# Saddle barrier of a small low-barrier patch

**Student:** A surface defect lowers the Schottky barrier from $\phi_0$ to $\phi_0-D$ inside a disc of radius $R_0$. Why isn't $\phi_0-D$ the barrier that an electron must cross there?

**Lecturer:** The surrounding high-barrier contact also shapes the potential in front of the disc. Let us fix conventions first. $V$ is the conduction-band energy divided by the elementary charge $q$, measured from the metal Fermi level. All barriers are therefore in volts. The interface is the plane $z=0$, the semiconductor fills $z>0$, and $\rho$ is the distance from the disc's axis.

The premises for the potential are:

1. The n-type semiconductor has uniform donor density $N$ and isotropic permittivity $\varepsilon$, and is fully depleted for $0<z<W$.
2. Forward bias $V_a$ is positive. The bulk band edge lies $V_n$ above the bulk Fermi level, so the band bending is $V_{bb}=\phi_0-V_n-V_a>0$.
3. $D>0$, $R_0$ and $\phi_0$ do not depend on bias, and image-force lowering is left out.
4. The patch leaves the space charge unchanged, and its potential vanishes far from it.

Without the patch, Poisson's equation is $V''=qN/\varepsilon$; the sign is positive because $V$ is an electron energy. With $V=V_n+V_a$ and $V'=0$ at $z=W$,
$$V_1(z)=V_n+V_a+V_{bb}\left(1-\frac zW\right)^2,\qquad W=\sqrt{\frac{2\varepsilon V_{bb}}{qN}}.$$
The magnitude of its slope at the interface is
$$F=\frac{2V_{bb}}{W}=\sqrt{\frac{2qNV_{bb}}{\varepsilon}}.$$

**Student:** And the patch is just added on top?

**Lecturer:** Yes, because premise 4 makes the problem linear. Write $V=V_1+\delta$. Then $\delta$ obeys Laplace's equation, equals $-D$ on the disc and zero on the rest of the interface, and vanishes far away. The Poisson kernel of the half-space gives
$$\delta(\mathbf r,z)=-\frac{D}{2\pi}\int_{\rm disc}\frac{z\,d^2r'}{\left(|\mathbf r-\mathbf r'|^2+z^2\right)^{3/2}}.$$
On the axis the integral is elementary:
$$\delta(0,z)=-Dz\int_0^{R_0}\frac{s\,ds}{(s^2+z^2)^{3/2}}=-D\left[1-\frac{z}{\sqrt{z^2+R_0^2}}\right].$$

## Finding the pass

**Student:** Where is the top of the barrier on the axis?

**Lecturer:** Take the saddle to lie at $z\ll W$, so that $V_1\simeq\phi_0-Fz$. The axial slope is then
$$\frac{\partial V}{\partial z}=-F+\frac{DR_0^2}{(z^2+R_0^2)^{3/2}}.$$
The second term falls steadily with $z$. If $D>FR_0$, the slope starts positive, crosses zero once and stays negative. This is pinch-off: the band rises from $\phi_0-D$ to a maximum before it descends into the semiconductor. Define
$$z_0=\left(\frac{DR_0^2}{F}\right)^{1/3}.$$
The zero of the slope is at $z_*=\sqrt{z_0^2-R_0^2}$.

**Student:** A maximum on one line proves little. Couldn't an electron go around it?

**Lecturer:** Every path from the bulk to the interface crosses the plane $z=z_*$. In that plane $\delta$ is $-D$ times the convolution of two nonnegative, radially nonincreasing functions: the disc's indicator and the kernel. Such a convolution is itself radially nonincreasing, so $V$ is lowest at $\rho=0$. No path can therefore have a peak below $V(0,z_*)$, and the axial path attains this value. It is the effective barrier $\phi_{\rm eff}$.

Now evaluate the lowering $\Delta\phi=\phi_0-\phi_{\rm eff}$. Since $\sqrt{z_*^2+R_0^2}=z_0$ and $F=DR_0^2/z_0^3$,
$$\Delta\phi=Fz_*+D\left(1-\frac{z_*}{z_0}\right)
=D-\frac{Dz_*}{z_0}\left(1-\frac{R_0^2}{z_0^2}\right).$$
With $u=R_0^2/z_0^2=(FR_0/D)^{2/3}$ and $z_*/z_0=\sqrt{1-u}$, this becomes
$$\Delta\phi=D\left[1-(1-u)^{3/2}\right].$$

**Student:** That isn't simply proportional to the cube root of the doping. Where does the small patch enter?

**Lecturer:** Through $u\ll1$. The bracket tends to $\tfrac32u$, so
$$\Delta\phi\simeq\frac32\frac{DR_0^2}{z_0^2}=\frac32Fz_0=\frac32F^{2/3}(DR_0^2)^{1/3}.$$
Insert $F^{2/3}=(2qNV_{bb}/\varepsilon)^{1/3}$. Because $\left(\tfrac32\right)^3\cdot2=\tfrac{27}{4}$,
$$\boxed{\phi_{\rm eff}=\phi_0-3\left(\frac{DR_0^2}{4}\right)^{1/3}\left(\frac{qNV_{bb}}{\varepsilon}\right)^{1/3}}$$

**Student:** You have used two small quantities, $R_0/z_0$ and $z_0/W$. Is a patch small against $W$ enough for both?

**Lecturer:** At fixed $D$ and $V_{bb}$, yes. Substituting $F=2V_{bb}/W$ gives
$$u=\left(\frac{2V_{bb}R_0}{DW}\right)^{2/3},\qquad
\frac{z_0}{W}=\left(\frac{DR_0^2}{2V_{bb}W^2}\right)^{1/3}.$$
Both vanish as $R_0/W\to0$. For a given patch, the conditions to check are $R_0\ll z_0\ll W$.

## Bias dependence and ideality

**Student:** Forward bias reduces $V_{bb}$, so the effective barrier rises. But the opening may also widen. Couldn't that cancel the effect on the ideality factor?

**Lecturer:** We need the width of the opening to answer that. On the axis, symmetry makes the two lateral curvatures of $\delta$ equal, and Laplace's equation makes each of them $-\tfrac12\partial_z^2\delta$. In the small-patch limit $\delta(0,z)\simeq-DR_0^2/(2z^2)$, so the lateral curvature at the saddle is
$$\kappa=\frac{3DR_0^2}{2z_0^4}=\frac{3F}{2z_0}.$$

Add the premises for transport: thermionic emission with a constant Richardson constant $A^*$, a flat electron quasi-Fermi level from the bulk to the saddle, and a lateral potential replaced by its quadratic expansion. With $k$ Boltzmann's constant and $T$ the temperature, the current through the patch is
$$I=A^*T^2A_{\rm eff}\,e^{-q\phi_{\rm eff}/kT}\left(e^{qV_a/kT}-1\right),$$
$$A_{\rm eff}=\int_0^\infty2\pi\rho\,e^{-q\kappa\rho^2/2kT}d\rho=\frac{2\pi kT}{q\kappa}=\frac{4\pi kTz_0}{3qF}.$$
Since $z_0\propto F^{-1/3}$ and $F\propto V_{bb}^{1/2}$, the area varies as $V_{bb}^{-2/3}$. It does grow with forward bias.

Define the local ideality factor $n$ by
$$\frac1n=\frac{kT}{q}\frac{d}{dV_a}\ln\frac{I}{1-e^{-qV_a/kT}}.$$
Using $dV_{bb}/dV_a=-1$ and $\Delta\phi\propto V_{bb}^{1/3}$,
$$\frac{d\phi_{\rm eff}}{dV_a}=\frac{\Delta\phi}{3V_{bb}},\qquad
\frac{kT}{q}\frac{d\ln A_{\rm eff}}{dV_a}=\frac{2kT}{3qV_{bb}}.$$
Therefore
$$\boxed{\frac1n=1-\frac{\Delta\phi-2kT/q}{3V_{bb}}}$$

**Student:** So $n>1$ requires $\Delta\phi>2kT/q$. That is an extra condition.

**Lecturer:** It is already contained in the quadratic expansion. The Gaussian weight in $A_{\rm eff}$ has mean-square radius $2kT/(q\kappa)$. Dividing by $z_0^2$ and using $Fz_0=\tfrac23\Delta\phi$ gives
$$\frac{\langle\rho^2\rangle}{z_0^2}=\frac{4kT}{3qFz_0}=\frac{2kT}{q\Delta\phi}.$$
The lateral expansion requires this ratio to be small, which puts $\Delta\phi$ above $2kT/q$. Also, $\Delta\phi/(3V_{bb})=z_0/W\ll1$, so $1/n$ stays positive. Hence $n>1$ under the stated premises.

## One numerical illustration

**Student:** Put numbers to a nickel contact on n-type 4H-SiC with a surface defect.

**Lecturer:** I will use a model contact of that kind, so the results belong to the model. The given conditions are $N=$ 10¹⁶ cm$^{-3}$, $T=$ 200 K and $V_a=$ 0.2 V. The assumed parameters are a relative permittivity of 10, $\phi_0=$ 1.6 V, $V_n=$ 0.2 V, $D=$ 1.0 V and $R_0=$ 5 nm.

| Quantity | Model result |
|---|---|
| Band bending $V_{bb}$ | 1.20 V |
| Depletion width $W$ | 364 nm |
| Saddle length $z_0$ | 15.6 nm |
| $R_0/z_0$ | 0.321 |
| $z_0/W$ | 0.0428 |
| $2kT/(q\Delta\phi)$ | 0.224 |
| Lowering $\Delta\phi$ | 154 mV |
| Effective barrier $\phi_{\rm eff}$ | 1.446 V |
| Ideality factor $n$ | 1.034 |

**Student:** Those ratios are finite. What does the cube-root formula cost here?

**Lecturer:** Keep the full disc potential and the parabola $V_1$, and locate the axial maximum numerically. The lowering becomes 148 mV, which is 6.0 mV less than the formula gives. The saddle remains far above the patch's own interface barrier in this model: $\phi_{\rm eff}$ is 1.446 V, while $\phi_0-D$ is 0.600 V.

Where on the axis does the electron meet its barrier? The plot shows $V(0,z)$ with the full disc potential and the parabola $V_1$, and $V_1$ alone for comparison, at $N=$ 10¹⁶ cm$^{-3}$, $V_a=$ 0.2 V, $D=$ 1.0 V and $R_0=$ 5 nm, with the other parameters as given above. With the patch, the band starts at $\phi_0-D$ at the interface, rises to its maximum at $z=$ 15.0 nm, and then descends into the semiconductor, where it approaches the curve without the patch.

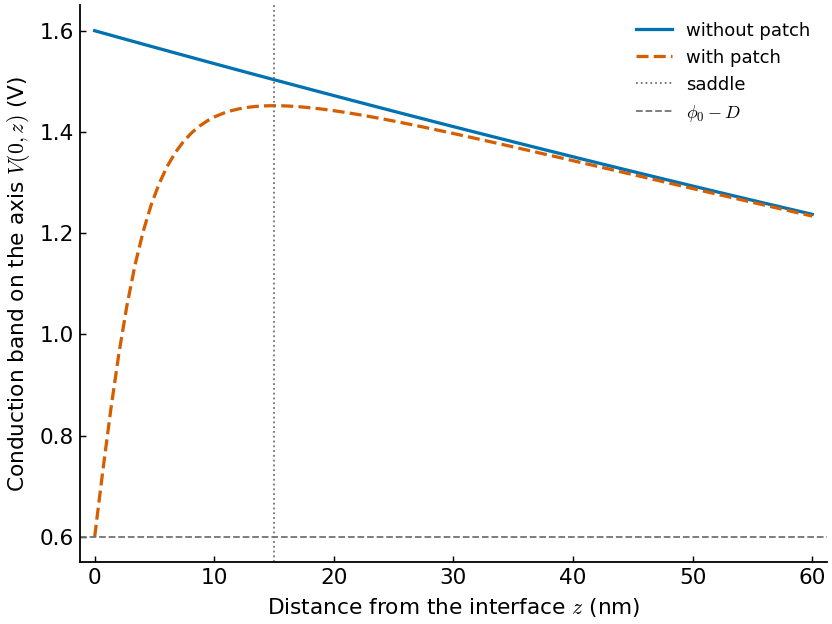

